# Inner-well model of f-orbital collapse: limits and scaling

## Model and variables

An f electron of mass $m$ sees a well of radius $a$ and depth $V_0=\hbar^2K^2/2m$, with a flat potential outside, from which $E=\hbar^2k^2/2m$ is counted. There is one channel and no other decay. Dimensional analysis leaves an energy unit and two numbers:

$$\varepsilon=\frac{\hbar^2}{2ma^2},\qquad \beta=Ka,\qquad x=ka .$$

At fixed $\beta$ all energies scale as $a^{-2}$.

Let $u$ be the radial function times $r$, and $L=au'(a)/u(a)$. Inside, with $y^2=\beta^2+x^2$,

$$L+3=f(y)=\frac{y\,j_2(y)}{j_3(y)} .$$

The outgoing wave has logarithmic derivative $g-3+iP_3$, where

$$P_3=\frac{x^7}{D},\quad g=\frac{45x^2+12x^4+3x^6}{D},\quad D=15^2+45x^2+6x^4+x^6 .$$

Matching a wave normalised per unit energy gives

$$u(a)^2=\frac{2ma}{\pi\hbar^2}\,s,\qquad s=\frac{P_3}{(f-g)^2+P_3^2}.$$

For a 4d orbital inside the well, $u(r)/u(a)$ tends to a fixed function as $x\to0$. If its dipole integral is nonzero, the 4d→f strength follows the threshold power of $s$.

## Varying the depth

- **Shallow well:** at threshold $s\to x^7/(15f(\beta))^2$, with $f=7-\beta^2/9+\dots$
- **Critical well:** a zero-energy state needs $f=0$, so $j_2(\beta_0)=0$. The first zero is $\beta_0=$ 5.763.
- **Deep well:** $\tan\beta=3\beta/(3-\beta^2)$ puts the zeros near $n\pi-3/(n\pi)$ for large $n$. New f states then appear at steps of $\pi$ in $\beta$.

Just short of binding, put $\delta=\beta_0^2-\beta^2>0$. The Bessel recurrences give

$$\frac{df}{d(y^2)}=\frac{7f-f^2}{2y^2}-\frac12 .$$

Expanding $f=g$ about $\beta_0$ yields the resonance position

$$x_r^2=\frac57\delta-\frac5{49}\left(\frac1{\beta_0^2}+\frac2{21}\right)\delta^2+\dots$$

Near it $f-g\approx-(E-E_r)/\gamma^2$, with $\gamma^2=\varepsilon/[d(g-f)/d(x^2)]\to10\varepsilon/7$. With $P_3$ constant across the line, the full width at half maximum is

$$\Gamma=2\gamma^2P_3=\frac{4\varepsilon x_r^7}{15\cdot21}\left[1-\left(\frac5{21}-\frac1{\beta_0^2}\right)x_r^2+\dots\right].$$

Hence $\Gamma\propto\delta^{7/2}$ while $E_r\propto\delta$. For small $\delta<0$ the state is bound by $5|\delta|\varepsilon/7$ at leading order.

## Varying the energy

The first three rows hold at leading order in small $\delta>0$.

| Regime | $s$ |
|---|---|
| $x\ll x_r$ | $\dfrac{4x^7}{21^2x_r^4}\left(1+\dfrac{2x^2}{x_r^2}\right)$ |
| $x=x_r$ | $1/P_3(x_r)$ |
| $x_r\ll x\ll1$ | $\dfrac{4x^3}{21^2}\left(1+\dfrac{2x_r^2}{x^2}\right)$ |
| $x\gg1,\beta$ | $\dfrac1x\cos^2\left(x+\dfrac{6+\beta^2/2}{x}\right)$ |

The $k^7$ and $k^3$ laws cross at $x_r$. At $\delta=0$ the threshold law itself is $k^3$.

The penetrability runs from $x^7/15^2\,(1-x^2/5)$ to $x-6/x$. Its leading forms cross at $x=15^{1/3}=$ 2.47.

## Numbers: La and Ce 4d edges in a gate oxide

Two model wells represent the ions. The radius $a=$ 1 Å and both depths are assumed. Then $\varepsilon=$ 3.81 eV, and binding starts at $V_0=$ 127 eV.

| Quantity | La model | Ce model |
|---|---|---|
| $V_0$ (eV), assumed | 110 | 120 |
| $\beta$ | 5.37 | 5.61 |
| $E_r$ from $f=g$ (eV) | 10.9 | 4.52 |
| $5\delta\varepsilon/7$ (eV) | 11.8 | 4.68 |
| $\Gamma=2\gamma^2P_3$ (eV) | 1.00 | 0.0670 |
| $s(E_r/4)/s(E_r)$ | 5.63 × 10⁻⁵ | 1.03 × 10⁻⁶ |

Both resonances lie below the penetrability crossover at 23.2 eV. The last row is the delayed onset: the strength peaks at $E_r$, above the edge. The deeper well has the lower and narrower resonance.

How do the position and width of the resonance change as the well deepens towards binding? The plot shows $E_r$ and $\Gamma$ against $V_0$ at fixed $a=$ 1 Å, with their leading forms $5\delta\varepsilon/7$ and $4\varepsilon(5\delta/7)^{7/2}/315$. The width falls much more steeply than the position, and the leading forms, too high in the shallower wells, approach the full results near binding.

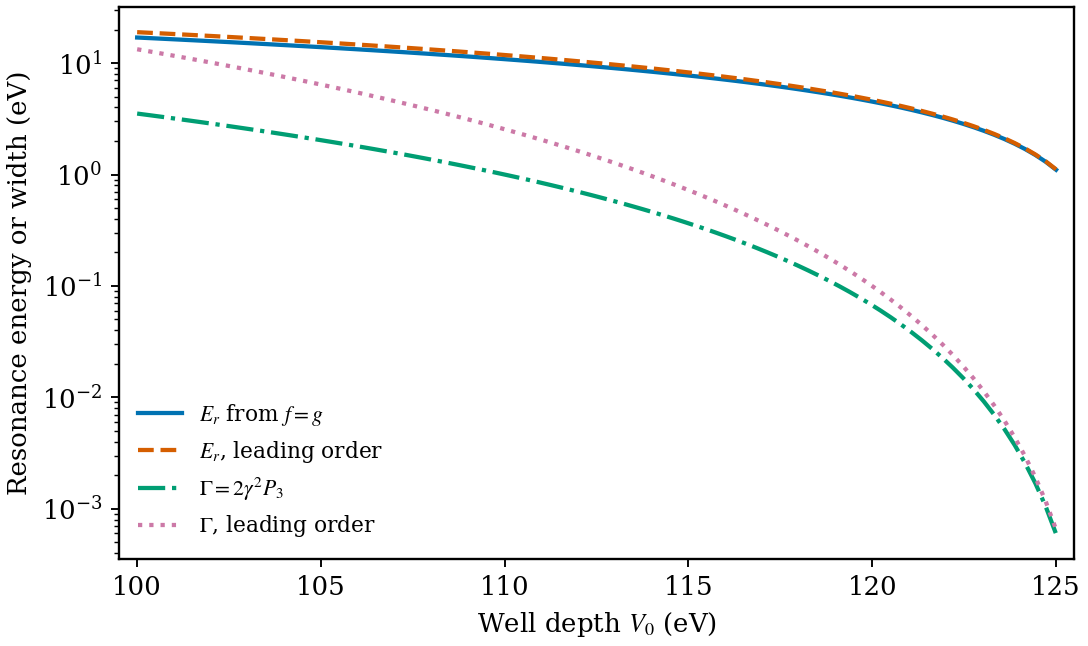

